# Final radius of a void that shares its vacancies with other sinks

## Result

A spherical void of initial radius $R_0$ lies in a crystal that starts with a uniform, dilute vacancy excess $x_0$. Other sinks of strength $k_s^2$ remove vacancies at the same time. When the excess is used up, the void has the radius

$$R_f=\sqrt{R_0^2+\frac{2x_0}{k_s^2}} .$$

The vacancy diffusivity does not appear. The temperature history enters through its end point alone: $x_0$ is the initial vacancy site fraction minus the equilibrium fraction at the final temperature.

## Conventions and premises

The site fraction $X$ is the number of vacancies per lattice site, $\Omega$ is the volume per site, and $X/\Omega$ is the number of vacancies per volume. The vacancy diffusivity is $D$, and the equilibrium site fraction beside a flat surface is $X_e$. Both depend on the temperature, which is uniform in space and may vary in time. The initial site fraction is $X_0$, so that

$$x_0=X_0-X_e(T_f),$$

where $T_f$ is the final temperature.

1. **Dilute vacancies.** Vacancies obey Fick's law with a $D$ independent of $X$. Terms of second order in the site fractions are dropped.
2. **Void surface.** The surface keeps the adjacent crystal at $X_e$. Capillarity is left out, so this value does not depend on $R$. Each absorbed vacancy adds the volume $\Omega$ to the void, and $\Omega$ is constant.
3. **Other sinks.** They are spread uniformly and remove vacancies at the rate $Dk_s^2(X-X_e)$ per site. This defines $k_s^2$, which has the unit of an inverse area. It is constant in time and independent of temperature.
4. **Isolated void.** The site fraction far from the void, $X_\infty(t)$, changes through the other sinks alone, and $X_\infty(0)=X_0$. The crystal is treated as unbounded.
5. **Quasi-steady capture.** At each instant the site fraction around the void satisfies Laplace's equation and joins $X_\infty(t)$ at large distance. The other sinks act on the void through $X_\infty(t)$.
6. **Thermal history.** The equilibrium fraction never exceeds $X_0$. From some time $t_1$ on, the temperature is $T_f$, with $D(T_f)>0$, and the anneal continues until the excess has vanished.

## Proof

### Step 1: the field around the void

With spherical symmetry, Laplace's equation reads

$$\frac{1}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial X}{\partial r}\right)=0 .$$

Two integrations give $X=A+B/r$. The condition at large distance sets $A=X_\infty$, and the condition $X=X_e$ at $r=R$ sets $B=-(X_\infty-X_e)R$. Hence

$$X(r)=X_\infty-(X_\infty-X_e)\frac{R}{r},\qquad \left.\frac{\partial X}{\partial r}\right|_{R}=\frac{X_\infty-X_e}{R}.$$

### Step 2: the growth law

The number of vacancies that enter the void per unit time is the surface area times the inward flux:

$$4\pi R^2\,\frac{D}{\Omega}\,\frac{X_\infty-X_e}{R}=\frac{4\pi RD}{\Omega}(X_\infty-X_e).$$

Multiplication by $\Omega$ gives the rate of volume growth, which also equals $4\pi R^2\,dR/dt$. Division by $4\pi R$ leaves $R\,dR/dt=D(X_\infty-X_e)$, or

$$\frac{d(R^2)}{dt}=2D\,(X_\infty-X_e).$$

The motion of the surface through crystal that already contains vacancies would add a term of order $X_e\,dR/dt$. Since $dR/dt$ is itself of first order in the site fractions, this term is of second order and is dropped under premise 1.

### Step 3: the loss to the other sinks

Far from the void the gradients vanish, and premise 3 gives

$$\frac{dX_\infty}{dt}=-Dk_s^2\,(X_\infty-X_e).$$

### Step 4: elimination of time

Steps 2 and 3 contain the same product $D(X_\infty-X_e)$. Substitution of one into the other gives

$$\frac{d(R^2)}{dt}=-\frac{2}{k_s^2}\frac{dX_\infty}{dt}.$$

Because $k_s^2$ is constant, the quantity

$$R^2+\frac{2X_\infty}{k_s^2}$$

is conserved throughout the anneal, for every $D(t)$ and $X_e(t)$ that the premises admit. Therefore

$$R^2(t)=R_0^2+\frac{2}{k_s^2}\left[X_0-X_\infty(t)\right].$$

### Step 5: the void persists

The growth law needs $R>0$. From step 3,

$$\frac{d}{dt}(X_\infty-X_0)=-Dk_s^2(X_\infty-X_0)-Dk_s^2(X_0-X_e).$$

The last term is not positive, because $X_e\le X_0$. With $\tau(t)=\int_0^t D\,dt'$, multiplication by $e^{k_s^2\tau}$ shows that $(X_\infty-X_0)\,e^{k_s^2\tau}$ cannot increase. It starts at zero, so $X_\infty\le X_0$ at all later times. Step 4 then gives $R\ge R_0$.

### Step 6: the final state

For $t\ge t_1$ both $D$ and $X_e$ are constant, and step 3 has the solution

$$X_\infty-X_e(T_f)=\left[X_\infty(t_1)-X_e(T_f)\right]e^{-k_s^2D(T_f)(t-t_1)} .$$

Thus $X_\infty$ tends to $X_e(T_f)$. Insertion into step 4 yields

$$R_f^2=R_0^2+\frac{2\left[X_0-X_e(T_f)\right]}{k_s^2}=R_0^2+\frac{2x_0}{k_s^2},$$

which is the stated result. $\blacksquare$

## Consequences

**Time course at constant $X_e$.** Step 3 integrates to $X_\infty-X_e=x_0e^{-k_s^2\tau}$, and step 4 becomes

$$R^2(t)=R_0^2+\frac{2x_0}{k_s^2}\left(1-e^{-k_s^2\tau(t)}\right).$$

A larger diffusivity brings the void to its final radius sooner and leaves that radius unchanged. Capture and loss are both proportional to $D$, so their ratio is free of it.

**Two temperature stages.** Let the equilibrium fraction be $X_{e1}$ during a first stage, which ends with the site fraction $X_1$, and $X_{e2}$ during a second stage that runs to completion. By step 4 the stages add $2(X_0-X_1)/k_s^2$ and $2(X_1-X_{e2})/k_s^2$ to $R^2$. The intermediate value $X_1$ cancels from the sum, and with it the temperature and duration of the first stage.

**Share of the excess.** The void absorbs $4\pi(R_f^3-R_0^3)/(3\Omega)$ vacancies. In a spherical grain of radius $G$ with the void at its centre, the initial excess relative to the final equilibrium is $4\pi x_0(G^3-R_0^3)/(3\Omega)$ vacancies. The void's share is

$$f=\frac{R_f^3-R_0^3}{x_0\,(G^3-R_0^3)} .$$

Premise 4 requires $f\ll1$.

## Two checks on the premises

Both checks use the full diffusion equation with sinks,

$$\frac{\partial X}{\partial t}=D\nabla^2X-Dk_s^2(X-X_e),$$

and the time-integrated excess

$$Y(\mathbf r)=\int_0^\infty D\,(X-X_e)\,dt .$$

The integral converges. After $t_1$, the product of $X-X_e$ and $e^{k_s^2D(t-t_1)}$ obeys the diffusion equation without sinks and vanishes on the absorbing surfaces. By the maximum principle for bounded solutions it stays bounded, so $X-X_e$ decays exponentially. Integration of the diffusion equation over time, from $X_0$ to $X_e(T_f)$, gives

$$\nabla^2Y-k_s^2Y=-x_0 .$$

**Quasi-steady capture.** Consider an absorbing sphere held at fixed radius $R$ in an unbounded crystal. The bounded solution with $Y(R)=0$ is

$$Y=\frac{x_0}{k_s^2}\left[1-\frac{R}{r}e^{-k_s(r-R)}\right],\qquad \left.\frac{dY}{dr}\right|_R=\frac{x_0}{k_s^2R}\,(1+k_sR).$$

The total number of captured vacancies is $4\pi R^2/\Omega$ times this slope. The quasi-steady rate of step 2, integrated over time at fixed $R$, gives $4\pi Rx_0/(k_s^2\Omega)$. The full solution is larger by the factor $1+k_sR$. For a fixed sphere, premise 5 therefore requires $k_sR\ll1$.

**Finite grain.** Let the boundary of a spherical grain of radius $G$ also hold the site fraction at $X_e$. Without the void, the solution that is regular at the centre and vanishes at $r=G$ is

$$Y=\frac{x_0}{k_s^2}\left[1-\frac{G\sinh(k_sr)}{r\sinh(k_sG)}\right].$$

Since $\sinh(k_sr)/r\to k_s$ as $r\to0$, the value at the centre is

$$Y(0)=\frac{x_0}{k_s^2}\left[1-\frac{k_sG}{\sinh(k_sG)}\right].$$

If a small void at the centre responds to this local site fraction in place of $X_\infty$, step 2 integrates to $R_f^2-R_0^2=2Y(0)$. The grain boundary thus lowers the gain in $R^2$ by the fraction $k_sG/\sinh(k_sG)$.

## Numerical illustration: a void in a large copper grain

After self-annealing, a copper grain is modelled as a sphere with a void at its centre and a fixed population of internal sinks. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| initial void radius $R_0$ | 5 nm |
| vacancy excess $x_0$ | 10⁻⁴ |
| sink strength $k_s^2$ | 10¹³ m$^{-2}$ |
| grain radius $G$ | 5000 nm |

The gain in the squared radius is

$2x_0/k_s^2=$ 20 nm$^2$,

and the final radius is

$R_f=$ 6.71 nm.

The void volume grows by the factor $(R_f/R_0)^3=$ 2.41.

Premises 4 and 5 can be checked with the same parameters:

- For a sphere fixed at the final radius, the full solution exceeds the quasi-steady capture by the fraction $k_sR_f=$ 0.0212.
- The grain boundary lowers the gain in $R^2$ by the fraction $k_sG/\sinh(k_sG)=$ 4.30 × 10⁻⁶.
- The void takes the share $f=$ 1.41 × 10⁻⁵ of the grain's initial excess.

All three fractions are small compared with 1, as the model requires. The final radius is a result of the assumed parameters and needs no value for the diffusivity of vacancies in copper.

The final radius $R_f$ is plotted against the sink strength $k_s^2$ for three initial radii, with the vacancy excess held at $x_0=$ 10⁻⁴. Toward weak sinks the void grows most and the curves draw together, because the gain $2x_0/k_s^2$ outweighs $R_0^2$. Toward strong sinks each curve approaches its own initial radius.

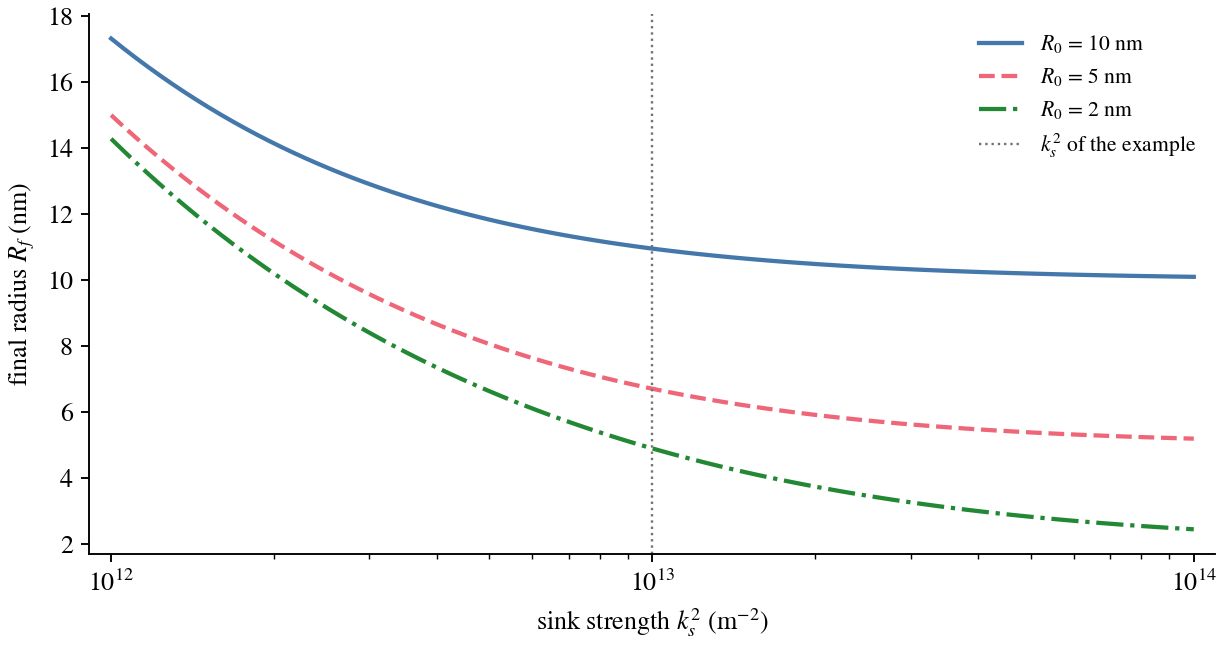

